\section*{Wafer curl and edge cooling: the assumption of a free wafer}

A wafer heated from below expands more on its lower face than on its upper face. It curls into a bowl, and the gas gap that opens under the rim cools the edge. The simplest estimate of this effect treats the wafer as free of all forces. We derive that estimate, restore the wafer's weight, and evaluate the change for a germanium wafer in hydrogen.

\subsection*{Where the assumption enters}

The wafer is an isotropic disc of radius $a$ and thickness $h$, with constant thermal conductivity $k$, expansion coefficient $\alpha$, Young's modulus $E$ and Poisson ratio $\nu$. It rests on a flat, rigid, frictionless and isothermal susceptor, with equal gas pressure on both faces. The height $z$ is measured upward from the mid-plane. The deflection $w(r)$ is axisymmetric and positive upward, with $w(0)=0$. We use linear thin-plate theory, with $w\ll h\ll a$, in which in-plane stresses do not enter the bending. A uniform upward heat flux $q$ crosses the gap and the wafer by conduction. Lateral conduction and any change of $q$ with the gap are left out throughout.

The gap has a thermal resistance per unit area of $R_0+w/k_g$, where $R_0$ is a uniform contact resistance and $k_g$ is the gas conductivity. The edge is therefore cooler than the centre by
\begin{equation}
\Delta T=\frac{q\,w(a)}{k_g}. \label{eq:gap}
\end{equation}

Inside the wafer the temperature differs from its mid-plane value by $-qz/k$. The radial and hoop bending strains are $-zw''$ and $-zw'/r$. Hooke's law with thermal expansion gives the stresses $\sigma$, and the bending moments per unit length, $M=-\int\sigma z\,dz$, are
\begin{equation}
\begin{aligned}
M_r&=D\left[w''+\nu\,\frac{w'}{r}-(1+\nu)\kappa\right],\\
M_\theta&=D\left[\frac{w'}{r}+\nu\,w''-(1+\nu)\kappa\right],
\end{aligned}
\label{eq:moments}
\end{equation}
with the thermal curvature and the bending stiffness
\begin{equation}
\kappa=\frac{\alpha q}{k},\qquad D=\frac{Eh^3}{12(1-\nu^2)}.
\end{equation}
Let $Q$ be the upward force per unit length that the material inside radius $r$ exerts on the material outside it. Moment balance requires
\begin{equation}
Q=\frac{dM_r}{dr}+\frac{M_r-M_\theta}{r}=D\,\frac{d}{dr}\nabla^2w,
\qquad \nabla^2w=\frac{(rw')'}{r}. \label{eq:shear}
\end{equation}

The assumption enters here: a free wafer has $Q=0$. Then $\nabla^2w$ is constant, the regular solution is a paraboloid, and the edge condition $M_r(a)=0$ fixes it as $w=\kappa r^2/2$. The free-wafer edge lift and temperature drop are
\begin{equation}
w_0=\frac{\alpha qa^2}{2k},\qquad
\Delta T_0=\frac{\alpha q^2a^2}{2kk_g}. \label{eq:free}
\end{equation}

\subsection*{Restoring the weight}

A wafer of density $\rho$ under gravity $g$ carries a downward load $p=\rho gh$ per unit area, and the susceptor imposes $w\ge0$. We seek a solution that lies flat on a central disc $r\le b$ and is lifted for $b<r\le a$. In the lifted ring, the shear force on each circle carries the weight outside that circle:
\begin{equation}
2\pi rQ=\pi p\,(a^2-r^2). \label{eq:weight}
\end{equation}
At $r=b$ the deflection and slope are continuous. So is $M_r$, because the susceptor can push on the wafer but cannot apply a couple along a line. With Eq.~\eqref{eq:moments} this gives $w=w'=w''=0$ at $r=b$.

Put $x=r/a$, $\beta=b/a$ and $w=(pa^4/D)f(x)$, and take derivatives of $f$ with respect to $x$. Equations~\eqref{eq:shear} and \eqref{eq:weight} become $d(\nabla^2f)/dx=(1-x^2)/(2x)$. Three integrations outward from $x=\beta$ give
\begin{equation}
\begin{aligned}
\nabla^2f&=\frac12\ln\frac{x}{\beta}-\frac{x^2-\beta^2}{4},\\
xf'&=\frac{x^2}{4}\ln\frac{x}{\beta}-\frac{x^2-\beta^2}{8}-\frac{(x^2-\beta^2)^2}{16},\\
f&=\frac{2x^2+2\beta^2-\beta^4}{16}\ln\frac{x}{\beta}
-\frac{(x^2-\beta^2)(8+x^2-3\beta^2)}{64}.
\end{aligned}
\label{eq:shape}
\end{equation}
Each integrand is positive for $\beta<x<1$, so the ring does clear the susceptor. The support forces are a pressure $p$ on the flat disc and a line force at $r=b$ that carries the ring's weight. Both point upward, as contact requires.

The remaining condition, $M_r(a)=0$, fixes $\beta$. Using $f''+\nu f'=\nabla^2f-(1-\nu)f'$ at $x=1$, we find
\begin{equation}
\frac1\Lambda=G(\beta)\equiv\frac14\ln\frac1\beta-\frac{1-\beta^2}{8}
+\frac{1-\nu}{1+\nu}\,\frac{(1-\beta^2)^2}{16}, \label{eq:contact}
\end{equation}
where
\begin{equation}
\Lambda=\frac{pa^2}{D\kappa}=\frac{12(1-\nu^2)\rho g\,a^2k}{Eh^2\alpha q} \label{eq:Lambda}
\end{equation}
compares the curvature due to weight with the thermal curvature. The derivative
\begin{equation}
\frac{dG}{d\beta}=-\frac{1-\beta^2}{4}\left(\frac1\beta+\frac{1-\nu}{1+\nu}\,\beta\right)
\end{equation}
is negative for $0<\beta<1$, and $G$ falls from infinity to zero over this interval. Each $\Lambda>0$ thus has one contact radius. By Eq.~\eqref{eq:gap}, the weight multiplies the lift and the temperature drop by the same factor,
\begin{equation}
\eta=\frac{w(a)}{w_0}=\frac{\Delta T}{\Delta T_0}=2\Lambda f(1). \label{eq:eta}
\end{equation}

\subsection*{The first correction and the opposite limit}

For small $\Lambda$, Eq.~\eqref{eq:contact} makes $\beta$ proportional to $e^{-4/\Lambda}$, so the contact shrinks towards a point. Write $\eta=1+2\Lambda\,[f(1)-G/2]$. The terms $\tfrac18\ln(1/\beta)$ cancel in the bracket, which for $\beta\to0$ tends to
\begin{equation}
-\frac{9}{64}+\frac1{16}-\frac{1-\nu}{32(1+\nu)}=-\frac{7+3\nu}{64(1+\nu)}.
\end{equation}
To first order in the weight, therefore,
\begin{equation}
\eta\simeq\eta_1=1-\frac{7+3\nu}{32(1+\nu)}\,\Lambda,\qquad
w(a)\simeq w_0-\frac{7+3\nu}{1+\nu}\,\frac{pa^4}{64D}. \label{eq:first}
\end{equation}
The omitted terms in $\eta$ are of order $\Lambda\beta^2\ln(1/\beta)$ and vanish faster than any power of $\Lambda$. The first correction is a downward sag that does not depend on the heat flux.

For large $\Lambda$ the lifted ring is narrow. Put $\delta=1-\beta\ll1$, keeping $a\delta\gg h$ so that the ring is still a thin plate. The leading terms are $G=\delta^2/[2(1+\nu)]$ and $f(1)=\delta^4/8$, which give
\begin{equation}
\eta\simeq\frac{(1+\nu)^2}{\Lambda},\qquad
\Delta T\simeq\frac{(1+\nu)^2D\,\alpha^2q^3}{2p\,k^2k_g}. \label{eq:heavy}
\end{equation}
In this limit the edge drop grows as $q^3$ instead of $q^2$ and is independent of the wafer radius.

\subsection*{Size of the correction for a germanium wafer}

Take a Ge wafer of diameter 100~mm at 650~$^\circ$C in H$_2$, with $g=9.81$~m/s$^2$. The compiled values used are $\alpha=5.7$~ppm/K (Kaye and Laby, room temperature), $k=58$~W/(m\,K) (Ioffe Institute, temperature not stated), and $C_{11}=129$~GPa and $C_{12}=48$~GPa (R{\aa}sander 2015, temperature not stated). The model assumes that they hold unchanged at the process temperature. It gives the isotropic plate the elastic constants of a cube axis,
\begin{equation}
\nu=\frac{C_{12}}{C_{11}+C_{12}},\qquad
E=\frac{(C_{11}-C_{12})(C_{11}+2C_{12})}{C_{11}+C_{12}},
\end{equation}
so that $\nu=0.271$ and $E=103$~GPa.

We further assume $h=0.5$~mm, $\rho=5300$~kg/m$^3$ and $k_g=0.4$~W/(m\,K). The flux is taken as the radiative loss from the top face at temperature $T$, $q=\varepsilon\sigma_{\mathrm{SB}}(T^4-T_w^4)$, where $\sigma_{\mathrm{SB}}$ is the Stefan--Boltzmann constant. An assumed emissivity $\varepsilon=0.7$ and assumed surroundings at $T_w=300$~K give $q=28.5$~kW/m$^2$. The results below are those of this model wafer.

Equation~\eqref{eq:free} gives $w_0=3.50$~$\mu$m, which is 0.70\,\% of the thickness, and $\Delta T_0=0.250$~K. With $p=26.0$~Pa and $D=1.16$~N\,m, however, $\Lambda=20.0$. The first-order sag in Eq.~\eqref{eq:first} is 13.5~$\mu$m, or 3.85 times the lift it corrects. It would put the edge below the susceptor, so the full contact condition, Eq.~\eqref{eq:contact}, is needed.

Its root is $\beta=0.641$: the wafer lies flat out to a radius of 32.1~mm, and a ring 17.9~mm wide lifts off. Equation~\eqref{eq:eta} then gives
\begin{equation}
\eta=0.090,\qquad w(a)=0.31~\mu\mathrm{m},\qquad
\Delta T=0.022~\mathrm{K}.
\end{equation}
The narrow-ring formula, Eq.~\eqref{eq:heavy}, gives $\eta\simeq0.081$.

Since $\Lambda\propto k/h^2$, the outcome depends on the conductivity and thickness adopted. The table repeats the calculation at the same flux with a lower assumed conductivity and a larger assumed thickness. A negative $\eta_1$ marks a case outside the range of Eq.~\eqref{eq:first}.

\begin{center}
\begin{tabular}{ccccccc}
\hline
$h$ (mm) & $k$ (W/(m\,K)) & $\Lambda$ & $\eta_1$ & $\eta$ & $\Delta T_0$ (K) & $\Delta T$ (K)\\
\hline
0.5 & 58 & 20.0 & $-2.85$ & 0.090 & 0.25 & 0.022\\
0.5 & 20 & 6.91 & $-0.33$ & 0.255 & 0.72 & 0.18\\
1 & 58 & 5.01 & $0.04$ & 0.338 & 0.25 & 0.084\\
1 & 20 & 1.73 & $0.67$ & 0.676 & 0.72 & 0.49\\
\hline
\end{tabular}
\end{center}

In the last row the first-order factor differs from the full one by 1.2\,\%. Between the first and third rows the thickness doubles, which leaves $\Delta T_0$ unchanged but raises $\Delta T$ by a factor of 3.8.

The first correction is smaller than one tenth when $\Lambda<0.52$. With the compiled conductivity and this flux, that requires a thickness above 3.1~mm. At the assumed 0.5~mm, the weight removes 91\,\% of the edge lift and edge cooling predicted for a free wafer.

The plot below shows $\eta$ against $\Lambda$ for $\nu=0.271$, with the four cases of the table marked and the two approximations cut off where they leave the range $0\le\eta\le1$. The first-order factor follows the full solution closely up to $\Lambda\approx2$ but falls to zero at $\Lambda=5.2$, whereas the full solution stays positive and approaches the narrow-ring form $(1+\nu)^2/\Lambda$. The model wafer, at $\Lambda=20.0$, lies on this tail, far from the free-wafer value $\eta=1$.

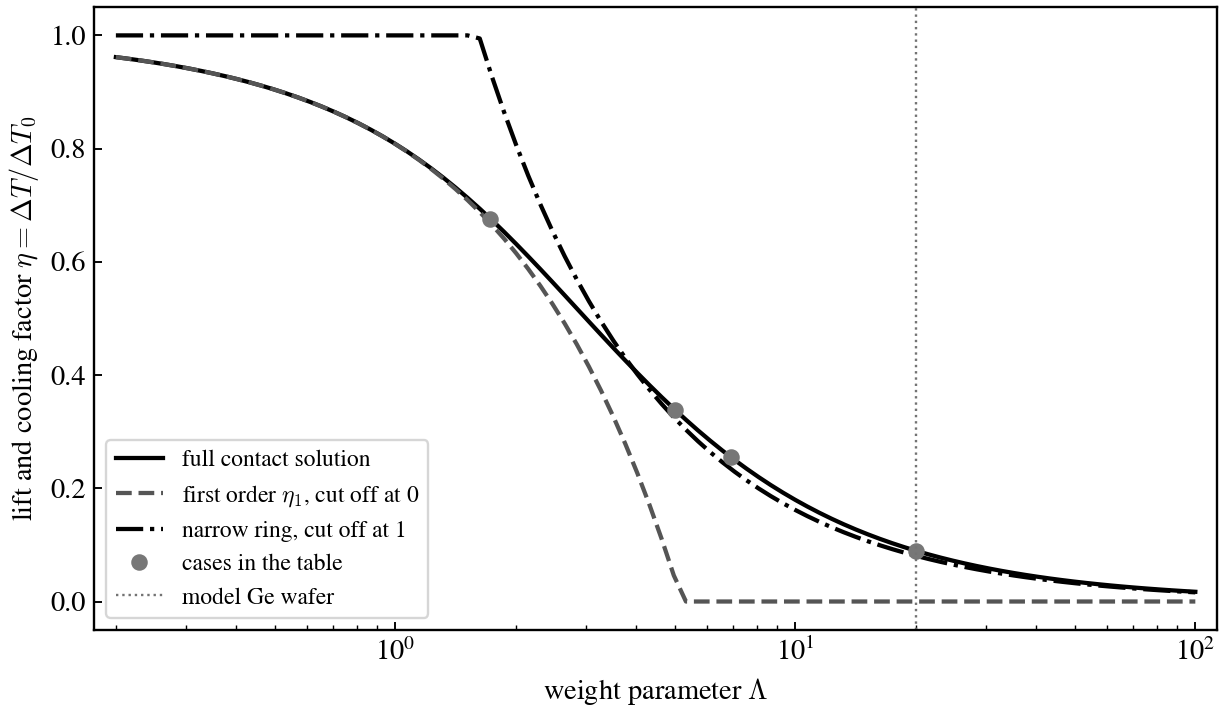

